# Fluorine density and residence time: what happens when one condition changes?

**Question.** CF$_4$ in argon etches a large silicon load, and the gas flow is set so that the density of F atoms is at its peak. One condition is then changed. Does the F density rise or fall, by how much, and where does the best residence time go?

## Model and conventions

- Well-mixed chamber of volume $V$ at steady pressure and temperature. The volume flow $Q$, taken at chamber conditions, is the same at inlet and outlet. Residence time: $\tau=V/Q$.
- $N$: CF$_4$ density of the inlet mixture at chamber pressure and temperature, before dissociation.
- $K$: dissociation frequency of CF$_4$. $\nu$: F atoms released per CF$_4$ molecule dissociated. CF$_4$ does not re-form.
- $W$: frequency of irreversible F loss in the chamber, pumping excluded. It has two parts, $W=w_w+w_{Si}$, for walls and silicon. $w_{Si}$ is proportional to the exposed silicon area.
- $K$, $W$ and $\nu$ do not depend on $\tau$ or on the densities. Each change below alters the named quantities and holds the others.

## Result

Steady balances for the CF$_4$ density $f$ and the F density $n$:

$$\frac{N-f}{\tau}-Kf=0,\qquad \nu Kf-Wn-\frac{n}{\tau}=0 .$$

The first gives $f=N/(1+K\tau)$. The second then gives

$$n=\frac{\nu NK\tau}{(1+K\tau)(1+W\tau)}=\frac{\nu NK}{K+W+1/\tau+KW\tau}.$$

In the last denominator,

$$\frac1\tau+KW\tau=\left(\frac{1}{\sqrt\tau}-\sqrt{KW\tau}\right)^2+2\sqrt{KW}.$$

The square vanishes at the peak:

$$\tau^*=\frac{1}{\sqrt{KW}},\qquad n^*=\frac{\nu NK}{(\sqrt K+\sqrt W)^2}=\frac{\nu N}{(1+r)^2},\qquad r=\sqrt{W/K}.$$

Short $\tau$: CF$_4$ leaves before it dissociates. Long $\tau$: little fresh CF$_4$ arrives, while F continues to be lost.

## Tool for predictions

Define the exponent $e_P=\partial\ln n/\partial\ln P$ for each parameter $P$:

$$e_N=1,\quad e_K=\frac{1}{1+K\tau},\quad e_W=-\frac{W\tau}{1+W\tau},\quad e_\tau=e_K+e_W=\frac{1-KW\tau^2}{(1+K\tau)(1+W\tau)}.$$

For a finite change from $P$ to $P'$, $\ln(n'/n)=\int e_P\,d\ln P$. Each of $e_K$, $e_W$, $e_\tau$ falls steadily as its own parameter grows. So $n'/n$ lies between $(P'/P)^{e_P}$ taken with the starting exponent and the same power taken with the final exponent. This brackets the answer before the full formula is used.

At the peak $e_\tau=0$, hence $e_K=-e_W=r/(1+r)$.

## Starting point

Given: pressure 4 Pa, gas temperature 400 K, CF$_4$ mole fraction 0.1. The ideal-gas law gives $N=$ 7.24 × 10¹³ cm$^{-3}$.

Assumed model parameters: $\nu=$ 1, $K=$ 4 s$^{-1}$, $w_w=$ 10 s$^{-1}$, $w_{Si}=$ 90 s$^{-1}$. All results below are those of this model.

- $W=$ 100 s$^{-1}$ and $r=$ 5.
- $\tau^*=$ 50 ms and $n^*=$ 2.01 × 10¹² cm$^{-3}$.
- Exponents at the peak: $e_K=$ 0.833, $e_W=$ −0.833.

Each change starts from this state. "Held" means that $\tau$ keeps its starting value. "Retuned" means that the flow is reset to the new optimum at unchanged pressure.

## Change 1: the silicon area is doubled

**Reasoning.** More silicon takes up more F, so $n$ falls. The wall part of $W$ stays, so $W$ less than doubles: it grows by the factor 1.90. The starting and final exponents bracket $n'/n$ between 0.559 and 0.586. A larger $W$ also shortens $\tau^*$.

**Calculation.** At held $\tau$,

$$\frac{n'}{n}=\frac{1+W\tau}{1+W'\tau},$$

which is 0.571: a fall of 42.9%. The new optimum is $\tau^*=$ 36.3 ms. Retuning brings the ratio to 0.578, a gain of 1.15% over held flow.

**Consequence.** If each F atom taken up removes a fixed amount of silicon, the etch rate per area falls in the same ratio as $n$. The total uptake per chamber volume, $w_{Si}n$, behaves differently:

$$\frac{\partial}{\partial w_{Si}}\,\frac{w_{Si}}{1+(w_w+w_{Si})\tau}=\frac{1+w_w\tau}{(1+W\tau)^2}>0 .$$

It rises, here by the factor 1.14 at held $\tau$. Each area etches more slowly, yet more silicon is removed in all.

## Change 2: the silicon clears

Let the silicon be a layer on a surface that takes up no F, and let it clear everywhere at once. Then $w_{Si}$ drops to zero.

**Reasoning.** A loss channel closes, so $n$ rises. $W$ falls to 0.100 of its old value. The bracket for $n'/n$ runs from 2.15 to 6.81. It is wide because $e_W$ changes strongly along the way: pumping takes over a larger share of the F removal.

**Calculation.** At held $\tau$ the density rises by the factor 4. The CF$_4$ balance does not contain $W$, so $f$ stays constant during the rise. The F balance is then linear with constant coefficients:

$$n(t)=n'+(n-n')\,e^{-t/\theta},\qquad \theta=\frac{\tau}{1+w_w\tau},$$

with $\theta=$ 33.3 ms. In this model the clearing shows as an exponential step up in F density, which serves as an end-point signal.

Retuning would need $\tau^*=$ 158 ms and would raise the factor to 5.40. The flow that was best for the loaded chamber is too high for the cleared one.

## Change 3: more power, so that $K$ doubles

**Reasoning.** More CF$_4$ is dissociated per unit time, so $n$ rises. It less than doubles, because faster dissociation also lowers the CF$_4$ density. The bracket is 1.64 to 1.78. The optimum moves to shorter $\tau$, since a faster source needs a faster supply.

**Calculation.** At held $\tau$,

$$\frac{n'}{n}=\frac{K'}{K}\,\frac{1+K\tau}{1+K'\tau},$$

which is 1.71. The dissociated share of the feed, $K\tau/(1+K\tau)$, goes from 16.7% to 28.6%. Retuning to $\tau^*=$ 35.4 ms gives the ratio 1.75.

**Consequence.** At fixed $\nu N$ the peak density depends on $W/K$ alone. Doubling $K$ and halving $W$ therefore give the same retuned density. The optimum tells them apart: $\tau^*$ becomes shorter in the first case and longer in the second, each time by the factor 1.41.

Changes 1 to 3 are compared with the starting state in the plot of F density against $\tau$, in units of the starting peak density, with $N$, $\nu$ and all rates not named in a change held at their starting values. On the vertical line at 50 ms the curves give the ratios at held $\tau$, and their maxima give the retuned ones. Clearing the silicon moves the maximum far to longer $\tau$, while doubling the silicon area or $K$ moves it slightly to shorter $\tau$.

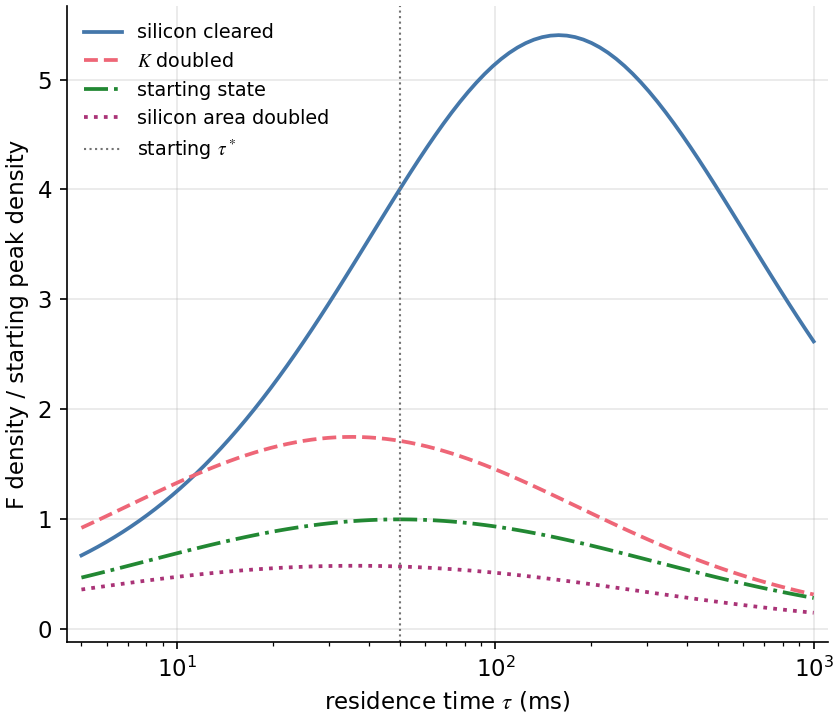

## Change 4: all inlet flows are halved at fixed pressure

**Reasoning.** $\tau$ doubles and $N$ stays. The state was at the peak, so $n$ must fall. The starting exponent is zero, so the fall begins at second order. The final exponent sets the floor, and $n'/n$ lies between 0.874 and 1.

**Calculation.** For $\tau=g\tau^*$,

$$\frac{n}{n^*}=\frac{r+1/r+2}{r+1/r+g+1/g}.$$

For the doubled $\tau$ this is 0.935, a fall of 6.49%. The expression is unchanged when $g$ is replaced by $1/g$, so doubling the flow costs just as much as halving it.

**A bound.** Since $(r-1)^2\ge0$, the sum $r+1/r$ is at least two. The ratio is therefore at least $4/(2+g+1/g)$, whatever $K$ and $W$ are. For a doubled or halved $\tau$ this bound is 0.889. Halving or doubling the flow from the optimum therefore leaves at least this share of the peak density.

**Consequence.** The number of F atoms taken up by silicon per CF$_4$ molecule supplied is $w_{Si}n\tau/N$. It goes from 0.125 to 0.234. Half the flow gives a slightly smaller F density and a much better use of the gas: the changes are by the factors 0.935 and 1.87.

## Change 5: the CF$_4$ fraction is halved

Argon replaces half of the CF$_4$ at fixed pressure and total flow.

**Reasoning and calculation.** $N$ halves, and $e_N=1$ for any size of change. So $n$ halves, to 1.01 × 10¹² cm$^{-3}$. $N$ does not enter $\tau^*$, so the optimum stays at 50 ms and retuning recovers nothing.

## Change 6: the pressure is doubled at fixed inlet flows

The outlet valve is closed further, while the molecular flows of CF$_4$ and argon stay the same.

**Reasoning.** The residence time doubles, as in change 4, but $N$ now doubles with it. The exponent for this path is

$$1+e_\tau=\frac{1}{1+K\tau}+\frac{1}{1+W\tau}>0 .$$

So $n$ rises at every $\tau$, and this path has no optimum. From the starting state the exponent is 1 and then decreases, which puts $n'/n$ between 1.75 and 2.

**Calculation.** The ratio is twice that of change 4: 1.87. With the fixed supply $\Phi=N/\tau$ of CF$_4$ molecules per chamber volume and time,

$$n=\frac{\nu\Phi K\tau^2}{(1+K\tau)(1+W\tau)}\;\longrightarrow\;\frac{\nu\Phi}{W}\qquad(\tau\to\infty).$$

In this limit every CF$_4$ molecule is dissociated and every F atom is lost inside the chamber. The limit is $(1+r)^2/r=$ 7.20 times the starting density.

**Consequence.** The optimum $\tau^*$ belongs to a scan of flow at fixed inlet density. A scan of pressure at fixed flow follows a different curve.

## Summary

| Change | $n'/n$, no retuning | New $\tau^*$ (ms) | $n'/n$, retuned |
|---|---|---|---|
| Silicon area doubled | 0.571 | 36.3 | 0.578 |
| Silicon cleared | 4 | 158 | 5.40 |
| $K$ doubled | 1.71 | 35.4 | 1.75 |
| Flows halved, fixed pressure | 0.935 | 50 | 1 |
| CF$_4$ fraction halved | 0.500 | 50 | 0.500 |
| Pressure doubled, fixed flows | 1.87 | none on this path | none on this path |